# Leakage-limited minimum energy of adiabatic logic: margin comments

**The statement.** A logic node has capacitance $C$ and leakage conductance $G$, both to ground. A power clock $u(t)$ drives it through a series resistance $R$. One clock period lasts $4T$: $u$ rises linearly from $0$ to $V$, holds at $V$, falls linearly to $0$ and idles at $0$, each for a time $T$. For $RG\ll1$ and phases long enough for the node to follow the clock, $T\gg RC$, the energy lost per period is

$$E_0(T)=V^2\left[\frac{2RC^2}{T}+\frac{5GT}{3}\right],\tag{1}$$

and its least value is

$$E_{\min}=2CV^2\sqrt{\frac{10RG}{3}}\quad\text{at}\quad T_*=C\sqrt{\frac{6R}{5G}}.\tag{2}$$

**Premises.** $R$, $C$ and $G$ are constant and positive, and $R$ stays connected in all four phases. The circuit has reached its periodic state. The clock source takes back returned energy without loss of its own. The current $i$ counts as positive from clock to node, $v$ is the node voltage, a prime on a function of time means $d/dt$, and $\oint$ means an integral over one period.

## Comment 1, on "the energy lost per period"

The circuit laws are $u=Ri+v$ and $i=Cv'+Gv$. Multiply the first by $i$, insert the second in the product $vi$, and integrate:

$$\oint ui\,dt=\oint Ri^2\,dt+\oint Gv^2\,dt+\oint Cvv'\,dt .$$

The last integral is the change of $Cv^2/2$ over a period, which is zero in the periodic state. So the net energy drawn from the clock, $E=\oint ui\,dt$, equals the heat in $R$ and $G$ together. Energy stored on $C$ during the rise does not count as lost.

## Comment 2, on the two terms of (1)

Both terms follow quickly if one sets $v=u$ and lets $R$ carry the capacitor current alone. On each ramp that current has magnitude $CV/T$, so the two ramps heat $R$ by

$$2\cdot R\left(\frac{CV}{T}\right)^2T=\frac{2RC^2V^2}{T}.$$

The leakage acts during the ramps as well as the hold. The mean square of a linear ramp from $0$ to $V$ is $V^2/3$, hence

$$\oint u^2\,dt=V^2\left(\frac T3+T+\frac T3\right)=\frac{5V^2T}{3},\tag{3}$$

and multiplication by $G$ gives the second term. This estimate leaves two gaps. The node lags behind the clock, and the leakage current also flows through $R$. The next two comments close them by computing $E$ without either simplification.

## Comment 3, on why the two losses may be added

Write $k=1+RG$ and $\tau=RC/k$. Substituting $v=u-Ri$ into $i=Cv'+Gv$ gives $RC\,i'+ki=Cu'+Gu$, or

$$\tau i'+i=\frac{Cu'+Gu}{k}.$$

Now split the current as $i=Gu/k+j$. The terms in $u$ cancel, and the rest is

$$\tau j'+j=\frac{C-G\tau}{k}\,u'=\frac{C}{k^2}\,u',\tag{4}$$

because $C-G\tau=C(1-RG/k)=C/k$. The energy splits in the same way:

$$E=\frac Gk\oint u^2\,dt+\oint uj\,dt .$$

There is no cross term. By (3), the first part is $5GTV^2/(3k)$.

For the second part, take $j$ from (4) and multiply by $u$. The integral of $uu'$ over a period vanishes, and integration by parts moves the derivative from $j$ to $u$:

$$\oint uj\,dt=-\tau\oint uj'\,dt=\tau\oint u'j\,dt.\tag{5}$$

The boundary term vanishes because $u$ and $j$ are continuous and periodic.

## Comment 4, on the lag of the node

The slope $u'$ is $V/T$ on the rise, $-V/T$ on the fall and zero elsewhere, so $u'(t+2T)=-u'(t)$. Therefore $-j(t+2T)$ solves (4) whenever $j(t)$ does. Two solutions of (4) differ by a multiple of $e^{-t/\tau}$, which is periodic only if the multiple is zero. The periodic solution is thus unique, and $j(t+2T)=-j(t)$. Rise and fall contribute equally to (5):

$$\oint uj\,dt=\frac{2\tau V}{T}\int_0^T j\,dt.\tag{6}$$

Let $J=CV/(k^2T)$ and $q=e^{-T/\tau}$. On the rise, $j=J+(j_0-J)e^{-t/\tau}$ with $j_0=j(0)$. During the hold $j$ decays by the factor $q$, and at its end it must equal $-j_0$:

$$\left[J+(j_0-J)q\right]q=-j_0 .$$

This gives $j_0=-Jq(1-q)/(1+q^2)$, and so $j_0-J=-J(1+q)/(1+q^2)$. Integration over the rise yields

$$\int_0^T j\,dt=JT-J\tau\,\frac{(1+q)(1-q)}{1+q^2}=J\left[T-\tau\tanh\frac T\tau\right].$$

With (6) and $\tau=RC/k$, the full energy is

$$E(T)=V^2\left\{\frac{2RC^2}{k^3T}\left[1-\frac{\tau}{T}\tanh\frac{T}{\tau}\right]+\frac{5GT}{3k}\right\}.\tag{7}$$

No approximation has entered (7). When $RG\to0$ and $\tau/T\to0$, the factors $k$ and the square bracket tend to one, and each term of (7) tends to its partner in (1) in the sense that their ratio tends to one.

## Comment 5, on "is least at"

Set $a=2RC^2$ and $b=5G/3$, so that $E_0=V^2(a/T+bT)$. For every $T>0$,

$$\frac aT+bT=2\sqrt{ab}+\left(\sqrt{\frac aT}-\sqrt{bT}\right)^2\ge2\sqrt{ab}.$$

Equality requires $a/T=bT$, that is $T=\sqrt{a/b}=C\sqrt{6R/(5G)}$. Since $ab=10RGC^2/3$, the least value is the one in (2). This settles more than a zero derivative would: $T_*$ is the sole minimum of $E_0$ over all positive $T$. At $T_*$ the ramp loss and the leakage loss are each $E_{\min}/2$. With $T=sT_*$ the curve takes the form

$$E_0(sT_*)=\frac{E_{\min}}{2}\left(s+\frac1s\right).\tag{8}$$

## Comment 6, on why "$T\gg RC$" must be said

The full energy (7) has a second way to become small. For $y=T/\tau\to0$, the expansion $\tanh y=y-y^3/3+\dots$ turns the square bracket into $y^2/3$ to leading order, and

$$E(T)\to V^2T\left[\frac{2}{3Rk}+\frac{5G}{3k}\right]\to0 .$$

No logic is done in this limit. The node obeys $\tau v'+v=u/k$, so $v$ is an exponentially weighted average of past values of $u/k$ and lies between $0$ and $V/k$. Hence $|v'|\le V/(k\tau)=V/(RC)$, and over a period $v$ changes by at most $4TV/(RC)$, which tends to zero with $T$.

So the minimum has to be sought among phases in which the node follows the clock. Take $T\ge n\tau$ with $n>1$. The lag $w=u/k-v$ obeys $\tau w'+w=\tau u'/k$. It is a weighted average of the right-hand side, so $|w|\le\tau V/(kT)\le V/(nk)$. A large $n$ therefore secures the swing.

## Comment 7, on why "$RG\ll1$" then suffices

Two bounds show that the relative difference between the minimum of $E_0$ and that of the full energy $E$, in value and in position, vanishes as $RG\to0$ within the window where the node follows the clock. Since $k>1$ and the square bracket in (7) is below one, $E(T)<E_0(T)$. Since $\tanh$ is below one, the bracket is at least $1-1/n$ for $T\ge n\tau$. Together,

$$\frac{1-1/n}{k^3}\,E_0(T)\le E(T)<E_0(T)\qquad(T\ge n\tau).\tag{9}$$

The window $T\ge n\tau$ contains $T_*$ if $n\le T_*/\tau$, where

$$\frac{T_*}{\tau}=(1+RG)\sqrt{\frac{6}{5RG}} .$$

The full energy is continuous and grows without bound as $T\to\infty$, so it has a least value $E_{\rm w}$ in the window. The left side of (9) with $E_0\ge E_{\min}$, and the right side taken at $T_*$, give

$$\frac{1-1/n}{(1+RG)^3}\,E_{\min}\le E_{\rm w}<E_{\min}.\tag{10}$$

For $RG<1$ choose $n=(RG)^{-1/4}$. This is below $T_*/\tau$, and it grows without bound as $RG\to0$. Both sides of (10) then close on $E_{\min}$.

The position follows too. If the full minimum lies at $sT_*$, then (8), (9) and (10) require

$$\frac12\left(s+\frac1s\right)\le\frac{(1+RG)^3}{1-1/n}\to1,$$

which forces $s\to1$. Thus (2) gives the leading behaviour of both the least energy and its phase time as $RG\to0$, within the window where the node follows.

## Comment 8, a node with numbers

Take a CMOS node with $C=$ 10 fF, $R=$ 10000 Ω and a leakage resistance $1/G=$ 10¹⁰ Ω. The clock amplitude is an assumed $V=$ 1 V.

- The small parameter is $RG=$ 1.00 × 10⁻⁶.
- The best phase time is $T_*=$ 109.5 ns, so a full period lasts 438 ns.
- The least energy per period is $E_{\min}=$ 0.03651 fJ, half of it ramp loss and half leakage.

The ratio $T_*/\tau$ is 1100, so the window with $n=$ 100 contains $T_*$. By (10), the full minimum in that window lies between 0.990 and 1 times $E_{\min}$. Minimising (7) numerically puts it at $T=$ 109.4 ns with $E_{\rm w}=$ 0.03650 fJ.

For comparison, let the clock jump between $0$ and $V$, with time to settle after each jump and with $G=0$. The source delivers the charge $CV$ at voltage $V$ and takes it back at voltage zero, so each period costs $CV^2=$ 10 fJ. The leakage-limited minimum of this model node is 0.00365 of that amount. By (2) this fraction is $2\sqrt{10RG/3}$. It contains neither $C$ nor $V$, so the assumed amplitude sets the energies in femtojoules but not the fraction.

At which phase times does the estimate (1) stand in for the full energy (7)? Both are plotted against $T$ for this node, with $C=$ 10 fF, $R=$ 10000 Ω, $1/G=$ 10¹⁰ Ω and $V=$ 1 V held fixed, and the horizontal line marks the cost $CV^2$ of the jumping clock. The curves run together through the minimum at $T_*$ and separate as $T$ comes down towards $\tau$; at still shorter phases (1) keeps rising, while (7) turns over and falls even below $E_{\min}$, where the node no longer follows the clock.

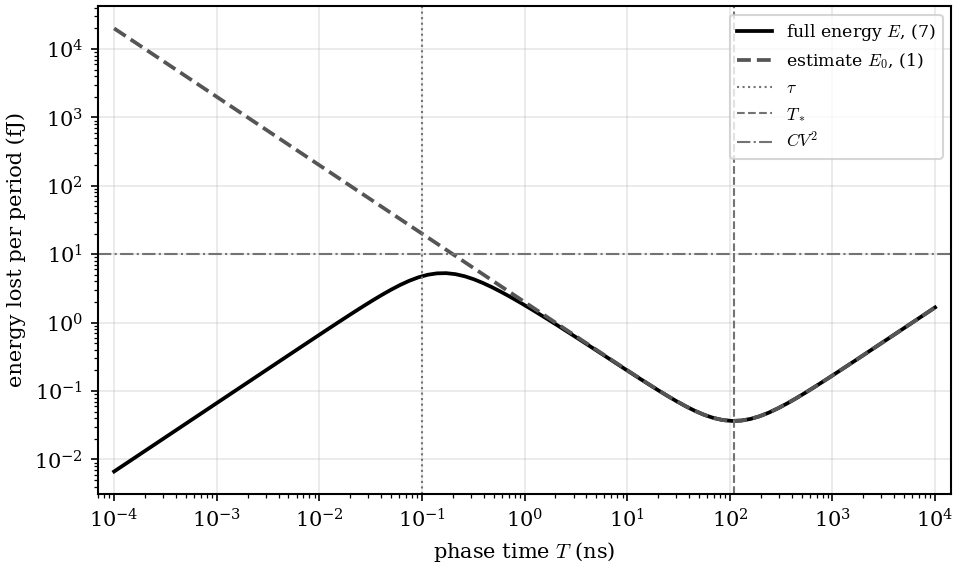

